Two-pulse echo modulation by a spin-1/2 nucleus near the cancellation field

Statement

A donor electron (S = 1/2) is coupled to one nucleus (I = 1/2) in a field B₀ along z. With spin operators in units of ħ, the Hamiltonian in the frame rotating with the microwaves is taken as

H/ħ = Ω S_z + ω_I I_z + A S_z I_z + B S_z I_x.  (1)

Here Ω is the electron's resonance offset, ω_I = γB₀ > 0 the nuclear Larmor frequency, A the secular and B > 0 the pseudosecular hyperfine coupling, all angular frequencies. The premises are that hyperfine terms flipping the electron are omitted, the nucleus is unpolarised, nothing relaxes, and the pulses are instantaneous and rotate the electron alone.

A π/2 pulse about y at time 0 and a π pulse about x at time τ give an echo at 2τ with the normalised amplitude

V(τ) = 1 − 2k sin²(ω_α τ/2) sin²(ω_β τ/2),  (2)

where the nuclear frequencies and the modulation depth are

ω_α,β = √[(ω_I ± A/2)² + (B/2)²],  k = [Bω_I/(ω_α ω_β)]².  (3)

The upper sign belongs to the electron state α (m_S = +1/2), the lower to β (m_S = −1/2).

The depth peaks at k = 1 for ω_I = ω_c = ½√(A² + B²), and its full width at half maximum in ω_I is B. At the cancellation field, ω_I = |A|/2, the slower frequency is B/2 and

k = 4A²/(4A² + B²).  (4)

Proof

Since S_z commutes with (1), the nucleus precesses in each electron state about a fixed vector,

f_α = (B/2, 0, ω_I + A/2),  f_β = (−B/2, 0, ω_I − A/2).

Their lengths are ω_α and ω_β, and |f_α × f_β| = Bω_I. Hence k = sin²η, where η is the angle between them.

For j = α, β the nuclear propagator over a time τ is U_j = c_j − i s_j n_j·σ, with c_j = cos(ω_j τ/2), s_j = sin(ω_j τ/2), n_j = f_j/ω_j and the Pauli matrices σ. The first pulse creates an equal superposition of α and β, and the second interchanges them. Each branch spends a time τ in each state, so the phase from Ω cancels. The echo is the overlap of the two nuclear histories, averaged over nuclear states:

V = ½ Re Tr[(U_α U_β)† U_β U_α].

Multiplication gives U_α U_β = q − i(u + w)·σ and U_β U_α = q − i(u − w)·σ, where

q = c_α c_β − s_α s_β n_α·n_β,
u = s_α c_β n_α + c_α s_β n_β,
w = s_α s_β n_α × n_β.

Thus V = q² + |u|² − |w|². Because u is perpendicular to w, unitarity requires q² + |u|² + |w|² = 1. Therefore V = 1 − 2|w|², which is (2).

Finally, f_α·f_β = ω_I² − ω_c², so

k = 1/(1 + D²),  D = cot η = (ω_I² − ω_c²)/(Bω_I).

The peak lies at D = 0. The half-maximum points D = ±1 lie at ω_I = √(ω_c² + B²/4) ± B/2, a distance B apart. Setting ω_I = |A|/2 gives (4).

Question

A model donor has the assumed parameters γ/2π = 10 MHz/T, A/2π = 2 MHz and B/2π = 0.2 MHz, so that ε = B/A = 0.10. It sits at its cancellation field, B₀ = 100 mT. The delay is held at τ₀ = π/|A| = 250 ns. How do the depth k, the slow frequency and the echo loss L = 1 − V(τ₀) respond when

(a) the field is raised by the fraction ε,
(b) the field is lowered by that fraction,
(c) the field is doubled,
(d) the coupling B is doubled,
(e) the sign of A is reversed,
(f) the coupling B tends to zero?

Prediction by reasoning

For A > 0 define the detuning x = (2ω_I − A)/B. Then (3) reads

ω_β = (B/2)√(1 + x²),  k = (2ω_I/ω_α)²/(1 + x²).

At fixed x, up to relative corrections of order ε², one has (2ω_I/ω_α)² = 1 + xε, sin²(ω_α τ₀/2) = 1 and sin²(ω_β τ₀/2) = π²ε²(1 + x²)/16. Hence

k ≈ (1 + xε)/(1 + x²),  L ≈ (π²ε²/8)(1 + xε).  (5)

The factor 1 + x² drops out of L: detuning makes the slow modulation shallower but also faster.

(a) Now x = 1, and f_β tilts from the transverse plane to an angle π/4 from z. The depth roughly halves and the slow frequency rises by √2. The loss rises by about the fraction ε.

(b) Now x = −1. The slow frequency is the same as in (a), but ω_I/ω_α is smaller. The depth falls below one half, and the loss falls by about the fraction ε.

(c) With ω_I = A the detuning is x = 1/ε, so (3) must be expanded afresh: ω_α/A ≈ 3/2, ω_β/A ≈ 1/2 and k ≈ 16ε²/9. The slow frequency rises by about 1/ε. Both squared sines are near 1/2, so the loss falls to about 8ε²/9.

(d) The detuning stays zero while ε doubles. By (4) the depth falls slightly. The slow frequency doubles, and by (5) the loss grows about fourfold.

(e) The frequencies ω_α and ω_β change places. Equation (2) is symmetric in them, so nothing changes.

(f) By (4) the depth tends to 1, but the slow period 4π/B diverges. Since k ≤ 1 and sin²y ≤ y², equation (2) gives 1 − V ≤ B²τ²/8. The loss vanishes at any fixed delay.

Calculation

The table sets the predictions beside the values from (2) and (3).

Case | B₀ (mT) | slow frequency/2π (MHz) | k predicted | k calculated | L predicted | L calculated
start | 100 | 0.100 | 1 | 0.998 | 0.0123 | 0.0123
(a) | 110 | 0.141 | 0.550 | 0.548 | 0.0136 | 0.0134
(b) | 90 | 0.141 | 0.450 | 0.448 | 0.0111 | 0.0109
(c) | 200 | 1.005 | 0.0178 | 0.0176 | 0.00889 | 0.00884
(d) | 100 | 0.200 | 1 | 0.990 | 0.0493 | 0.0485
(e) | 100 | 0.100 | 1 | 0.998 | 0.0123 | 0.0123

The largest relative deviation of a tabulated prediction from the calculated value is 1.8 percent. In this model, depth and short-delay loss can move in opposite directions. In (a) the depth falls by 45 percent while the loss rises by 8.8 percent. In (d) the depth falls by 0.74 percent while the loss grows by a factor of 3.95.

The depth k and the loss L are plotted on a logarithmic scale against the field, with A/2π = 2 MHz, B/2π = 0.2 MHz and τ₀ = 250 ns held fixed; cases (a) and (b) are marked, and (c) lies at the right edge. The depth peaks sharply near the cancellation field of 100 mT, whereas the loss rises smoothly through it. The estimate (5) follows the loss closely between (b) and (a), but keeps rising at higher fields, where the full result turns down.

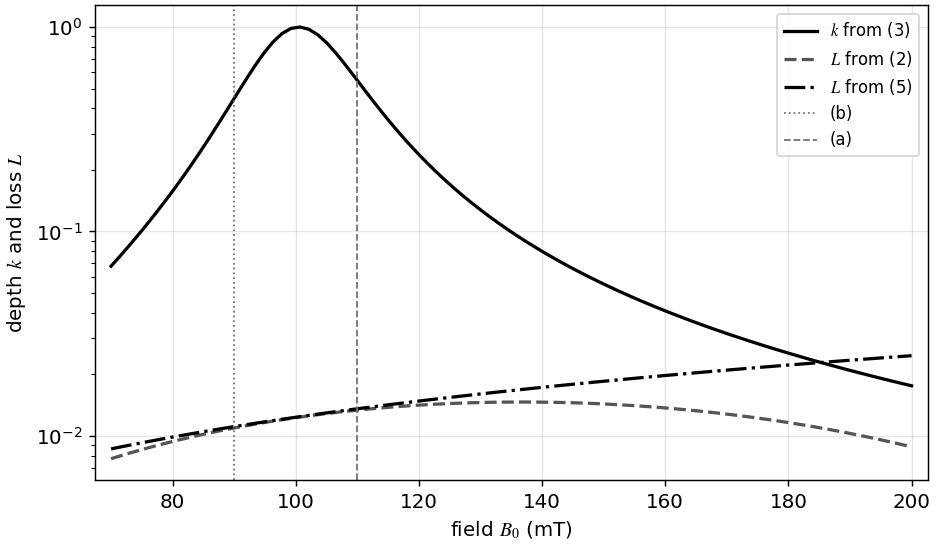

